Appendix. The one-particle Green's function of H₂ in a minimal basis

A.1 Conventions and general relations

Atomic units are used: lengths are in bohr, energies in hartree, and ħ = 1. The protons are fixed at a distance R, the electrons are nonrelativistic, and the temperature is zero. Energies are electronic energies. The proton repulsion 1/R is the same for every electron number and drops out of the poles of the Green's function.

In a basis of real orthonormal orbitals the Hamiltonian is

H = Σ h_pq c†_pσ c_qσ + ½ Σ (pq|kl) c†_pσ c†_kτ c_lτ c_qσ,  (A1)

with sums over all orbitals and over the spins σ and τ. Here h_pq contains the kinetic energy and the attraction to both protons, and (pq|kl) is the Coulomb energy of the charge distribution p(r)q(r) with the distribution k(r)l(r).

Let Ψ be a nondegenerate singlet ground state of N electrons with energy E₀. The time-ordered Green's function G_pq(t) = −i⟨Ψ|T c_pσ(t) c†_qσ(0)|Ψ⟩ is then the same for both spins. With G(ω) = ∫ exp(iωt) G(t) dt, its diagonal elements G_p have the Lehmann representation

G_p(ω) = Σ_λ |⟨λ|c_pσ|Ψ⟩|² / [ω − (E₀ − E_λ) − iη] + Σ_ν |⟨ν|c†_pσ|Ψ⟩|² / [ω − (E_ν − E₀) + iη],  (A2)

where λ runs over the eigenstates with N − 1 electrons, ν over those with N + 1, and η → 0⁺. The first sum contains the removal poles and the second the addition poles. The numerators are their weights. The spectral function A_p(ω) is the sum of delta functions at the poles, each multiplied by its weight.

Three general relations will be compared with the model. First, completeness and the anticommutation rule give

sum of removal weights = n_p,  sum of addition weights = 1 − n_p,  (A3)

where n_p = γ_pp and γ_kl = ⟨Ψ|c†_kσ c_lσ|Ψ⟩ is the density matrix for one spin. Second, the first moment of the spectrum is

M_p = ∫ ω A_p(ω) dω = ⟨Ψ|{[c_pσ, H], c†_pσ}|Ψ⟩ = h_pp + Σ_kl γ_kl [2(pp|kl) − (pk|lp)].  (A4)

Third, in a basis that makes h diagonal the Galitskii–Migdal formula reads

E₀ = Σ_p Σ_λ |⟨λ|c_pσ|Ψ⟩|² [(E₀ − E_λ) + h_pp],  (A5)

in which the sum over spin has cancelled a factor ½. Its right side is built from the removal poles, their weights and h.

A.2 The two-orbital model and its eigenstates

Take one normalised real s function on each proton, a and b, of the same shape and with overlap S. The orthonormal combinations are

g = (a + b)/√(2(1 + S)),  u = (a − b)/√(2(1 − S)).

Under inversion through the bond midpoint g is even and u is odd, so every integral that contains u an odd number of times vanishes. Six parameters remain:

h_g = h_gg,  h_u = h_uu,  J_gg = (gg|gg),  J_uu = (uu|uu),  J_gu = (gg|uu),  K = (gu|gu).

K is positive, being the Coulomb energy of the distribution gu with itself. The Hamiltonian conserves electron number, spin and parity. For the neutral molecule, Eq. (A2) requires the states with one, two and three electrons.

The four one-electron states differ from each other in parity or in spin projection. Each is therefore an eigenstate, with energy h_g or h_u.

The four three-electron states have one hole among the four spin orbitals, and they are eigenstates for the same reason. Each contains one pair in the same orbital and two g–u pairs, of which one has parallel spins and contributes the exchange term −K. The energies are

E(ggu) = 2h_g + h_u + J_gg + 2J_gu − K,
E(guu) = h_g + 2h_u + J_uu + 2J_gu − K.  (A6)

Of the six two-electron states, four are odd: a triplet at E_T = h_g + h_u + J_gu − K and a singlet at h_g + h_u + J_gu + K. The two even states are the singlets |gg⟩ = c†_g↑ c†_g↓|0⟩ and |uu⟩ = c†_u↑ c†_u↓|0⟩. Their diagonal energies and their coupling are

E(gg) = 2h_g + J_gg,  E(uu) = 2h_u + J_uu,  ⟨uu|H|gg⟩ = K.

Define 2Δ = E(uu) − E(gg) and Ω = √(Δ² + K²), and fix an angle 0 < θ < π/2 by cos 2θ = Δ/Ω and sin 2θ = K/Ω, so that tan 2θ = K/Δ. After its mean diagonal energy is subtracted, the matrix of H in these two states has the rows (−Δ, K) and (K, Δ). It maps the vector (cos θ, −sin θ) onto −Ω times itself. The lower even state is thus

Ψ = cos θ |gg⟩ − sin θ |uu⟩,
E₀ = E(gg) + Δ − Ω = E(gg) − K tan θ = E(uu) − K cot θ.  (A7)

It is the nondegenerate ground state provided that it lies below the triplet:

E_T − E₀ = Ω − K − D > 0,  with D = ½(J_gg + J_uu) − J_gu.  (A8)

This inequality is a premise of Sections A.3 and A.4. It is verified for explicit orbitals in Sections A.5 and A.6.

A.3 The Green's function

Since Ψ has definite parity, the element of G between g and u vanishes. For the diagonal elements, apply the spin-up operators to Ψ:

c_g↑ Ψ = cos θ c†_g↓|0⟩,  c†_g↑ Ψ = −sin θ c†_g↑|uu⟩,
c_u↑ Ψ = −sin θ c†_u↓|0⟩,  c†_u↑ Ψ = cos θ c†_u↑|gg⟩.

Each operator annihilates one of the two determinants and turns the other into a single eigenstate of H. Each sum in Eq. (A2) therefore reduces to one term:

G_g(ω) = cos²θ/(ω − ω_g⁻ − iη) + sin²θ/(ω − ω_g⁺ + iη),
G_u(ω) = sin²θ/(ω − ω_u⁻ − iη) + cos²θ/(ω − ω_u⁺ + iη).  (A9)

The superscript − marks removal and + marks addition. With Eqs. (A6) and (A7) the four poles are

ω_g⁻ = E₀ − h_g = h_g + J_gg − K tan θ,
ω_g⁺ = E(guu) − E₀ = h_g + 2J_gu − K + K cot θ,
ω_u⁻ = E₀ − h_u = h_u + J_uu − K cot θ,
ω_u⁺ = E(ggu) − E₀ = h_u + 2J_gu − K + K tan θ,  (A10)

and the weights are

cos²θ = ½(1 + Δ/Ω),  sin²θ = ½(1 − Δ/Ω).  (A11)

All the states that enter are eigenstates of H, so Eqs. (A9)–(A11) are the exact Green's function of the two-orbital model.

The restricted Hartree–Fock determinant |gg⟩ has the orbital energies ε_g = h_g + J_gg and ε_u = h_u + 2J_gu − K. Its Green's function has one pole of unit weight for each orbital. By Eq. (A10), correlation moves these two poles to ε_g − K tan θ and ε_u + K tan θ, and it lowers their weights to cos²θ. The missing weight sin²θ appears in two satellites, removal from u and addition to g, both of which come from the |uu⟩ component of Ψ.

When the poles lie in the order ω_u⁻ < ω_g⁻ < ω_u⁺ < ω_g⁺, the gap between the lowest addition pole and the highest removal pole is

E_gap = ω_u⁺ − ω_g⁻ = ε_u − ε_g + 2(Ω − Δ),  (A12)

since K tan θ = Ω − Δ by Eq. (A7).

A.4 Comparison with the general relations

The density matrix of Ψ is diagonal, with n_g = cos²θ and n_u = sin²θ. These are the removal weights in Eq. (A9), and the addition weights are 1 − n_g and 1 − n_u, as Eq. (A3) requires. Summed over both spins, the occupations give two electrons.

The first moment is M_p = n_p ω_p⁻ + (1 − n_p) ω_p⁺. When Eq. (A10) is inserted, the terms in tan θ and cot θ cancel, because cos²θ tan θ = sin²θ cot θ. What remains is

M_g = h_g + n_g J_gg + n_u (2J_gu − K),
M_u = h_u + n_u J_uu + n_g (2J_gu − K).  (A13)

This is Eq. (A4) for the model: the centre of each spectrum is the Hartree–Fock expression evaluated with the correlated occupations.

The right side of Eq. (A5) is cos²θ (ω_g⁻ + h_g) + sin²θ (ω_u⁻ + h_u). Both brackets equal E₀, so the formula returns the ground-state energy. The satellite supplies the fraction sin²θ of it.

The self-energy, with the Hartree term included, is defined at complex frequency z by the Dyson equation 1/G_p(z) = z − h_p − Σ_p(z). Over a common denominator, Eq. (A9) becomes

G_p(z) = (z − d_p)/[(z − ω_p⁻)(z − ω_p⁺)],  d_p = n_p ω_p⁺ + (1 − n_p) ω_p⁻.

Dividing the denominator by z − d_p gives

Σ_p(z) = M_p − h_p + n_p(1 − n_p)(ω_p⁺ − ω_p⁻)²/(z − d_p).  (A14)

The self-energy consists of a static part and one pole, which lies at the zero of G_p. At z = ω_p⁻ its slope is −(1 − n_p)/n_p, so the renormalisation factor Z = 1/(1 − dΣ_p/dz) equals n_p. At z = ω_p⁺ the same steps give Z = 1 − n_p. The Dyson equation thus reproduces both weights.

A.5 Numbers for one Gaussian on each proton

As the assumed model orbital take (2α/π)^(3/4) exp(−αr²), with r measured from the proton. The overlap is S = exp(−αR²/2). By the Gaussian product theorem, a² and b² are normalised Gaussian charge clouds on the protons, and ab is S times the same cloud at the bond midpoint. The potential v of one cloud at a distance x, and the Coulomb energy w of two clouds a distance x apart, are

v(x) = erf(√(2α) x)/x,  w(x) = erf(√α x)/x.

An isolated atom has the level ε_at = 3α/2 − v(0), with v(0) = 2√(2α/π). Two electrons in its orbital repel each other with U = w(0) = 2√(α/π). The exponent is assumed to have, at every R, the value that minimises ε_at:

α = 8/(9π) = 0.2829,  ε_at = −4/(3π) = -0.4244,  U = 4√2/(3π) = 0.6002.

The one-electron integrals are

h_aa = ε_at − v(R),  h_ab = S[α(3 − αR²)/2 − 2v(R/2)],
h_g = (h_aa + h_ab)/(1 + S),  h_u = (h_aa − h_ab)/(1 − S).  (A15)

Expanding g², u² and gu in the three clouds gives

J_gg = [U + w(R) + 4S w(R/2) + 2S²U]/[2(1 + S)²],
J_uu = [U + w(R) − 4S w(R/2) + 2S²U]/[2(1 − S)²],
J_gu = [U + w(R) − 2S²U]/[2(1 − S²)],
K = [U − w(R)]/[2(1 − S²)].  (A16)

The table lists the results of this model, with R in bohr and energies in hartree. Its last column is derived in Section A.6.

R | 1.5 | 3 | 5 | 8 | ∞
h_g | -1.0939 | -0.8370 | -0.6455 | -0.5497 | -0.4244
h_u | -0.5324 | -0.6156 | -0.6021 | -0.5492 | -0.4244
K | 0.1129 | 0.1491 | 0.2003 | 0.2376 | 0.3001
Δ | 0.5175 | 0.2064 | 0.0449 | 0.0005 | 0
E₀ + 1/R | -0.9658 | -0.9089 | -0.8525 | -0.8488 | -0.8488
cos²θ | 0.9885 | 0.9053 | 0.6093 | 0.5011 | ½
sin²θ | 0.0115 | 0.0947 | 0.3907 | 0.4989 | ½
ω_u⁻ | -1.1000 | -0.6267 | -0.4504 | -0.4247 | -0.4244
ω_g⁻ | -0.5385 | -0.4053 | -0.4070 | -0.4242 | -0.4244
ω_u⁺ | 0.3415 | 0.1857 | 0.1579 | 0.1755 | 0.1758
ω_g⁺ | 0.8150 | 0.3771 | 0.2042 | 0.1761 | 0.1758
E_gap | 0.8800 | 0.5910 | 0.5649 | 0.5997 | 0.6002
ε_u − ε_g | 0.8557 | 0.4945 | 0.2441 | 0.1255 | 0
E_T − E₀ | 0.381 | 0.0916 | 0.00454 | 5.45 × 10⁻⁷ | 0

At all four distances the inequality (A8) holds and the poles lie in the order required for Eq. (A12). The satellite weight grows from 0.0115 at R = 1.5 to 0.499 at R = 8.

For Δ > 0 the weights depend on x = K/Δ through (1 + x²)^(−1/2), which has branch points at x = ±i. Their power series in K/Δ therefore converges for K < Δ and diverges for K > Δ. The model passes through K = Δ at R = 3.39 bohr, so the series converges at the first two distances of the table and diverges at the last two.

A.6 The dissociation limit

At large R, the overlap S and the differences v(R) − 1/R and w(R) − 1/R decay faster than any power of 1/R. Up to terms of this kind, Eqs. (A15) and (A16) give

h_g = h_u = ε_at − 1/R,  J_gg = J_uu = J_gu = ½(U + 1/R),  K = ½(U − 1/R).  (A17)

Thus Δ tends to zero while K tends to U/2. To verify the inequality (A8), the small terms must be kept:

h_u − h_g = S[α²R² − 2v(0) − 2v(R) + 4v(R/2)]/(1 − S²),
D = S²[3U + w(R) − 4w(R/2)]/(1 − S²)².

The difference J_uu − J_gg is S times a factor that stays bounded as R → ∞, so Δ behaves as α²R²S. Then Ω − K = Δ²/(Ω + K) behaves as α⁴R⁴S²/U, whereas D behaves as 3US². Hence Ψ is the ground state at all sufficiently large finite R, and the limit is taken along this state.

Since Δ/K → 0, the angle θ tends to π/4 and all four weights tend to ½. Inserting Eq. (A17) with tan θ = 1 into Eq. (A7) gives E₀ + 1/R → 2ε_at, the energy of two separate atoms. In Eq. (A10) the terms in 1/R cancel, and both Green's functions tend to

G(z) = ½/(z − ε_at) + ½/(z − ε_at − U).  (A18)

In terms of the atomic orbitals the limiting state is

Ψ = (c†_a↑ c†_b↓ + c†_b↑ c†_a↓)|0⟩/√2,

with one electron on each atom. The element G_ab = ½(G_g − G_u) vanishes, and G_aa is given by Eq. (A18). With probability ½ atom a holds a spin-up electron, whose removal gives the pole at ε_at. With probability ½ it holds a spin-down electron, and adding a spin-up electron gives the pole at ε_at + U. The gap of the model is U, or 16.3 eV.

By Eq. (A17), the restricted Hartree–Fock levels at large R are ε_g = ε_at + U/2 − 1/(2R) and ε_u = ε_at + U/2 + 1/(2R). Their separation 1/R closes, and the correlation term 2(Ω − Δ) = U − 1/R in Eq. (A12) supplies the whole gap in the limit. The self-energy (A14) of both orbitals becomes

Σ(z) = U/2 + (U²/4)/(z − ε_at − U/2).  (A19)

Its static part places the level at ε_at + U/2, where the two Hartree–Fock levels meet. Its pole, at that same energy, splits the level into two poles displaced by ±U/2, each with dΣ/dz = −1 and Z = ½. A frequency-independent self-energy that respects spin and inversion symmetry leaves one pole of unit weight for each orbital, and so cannot produce Eq. (A18).

Equation (A12) splits the gap into the Hartree–Fock separation ε_u − ε_g and the correlation term 2(Ω − Δ), and the figure shows both parts and their sum E_gap against R for the Gaussian orbitals with the fixed exponent α = 0.2829. The Hartree–Fock part gives almost the whole gap at R = 1.5 bohr, but the correlation term overtakes it at R = 4.6 bohr. At large R the first falls as 1/R and the second rises as U − 1/R, so their sum, after a shallow minimum, settles at U = 0.6002 hartree.

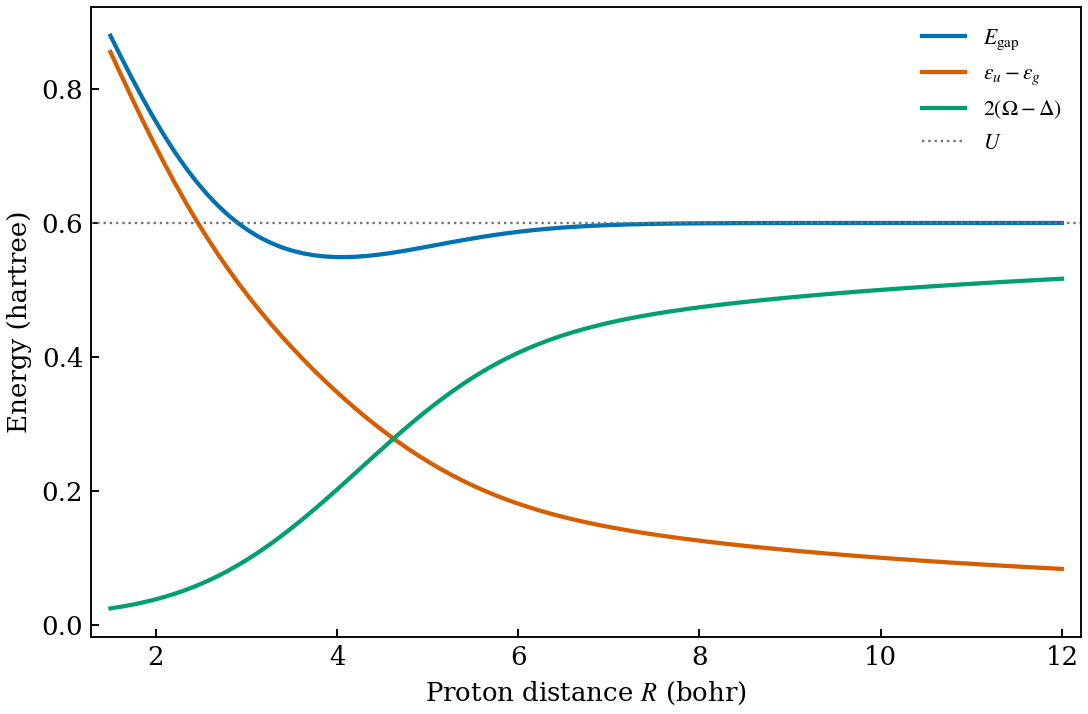

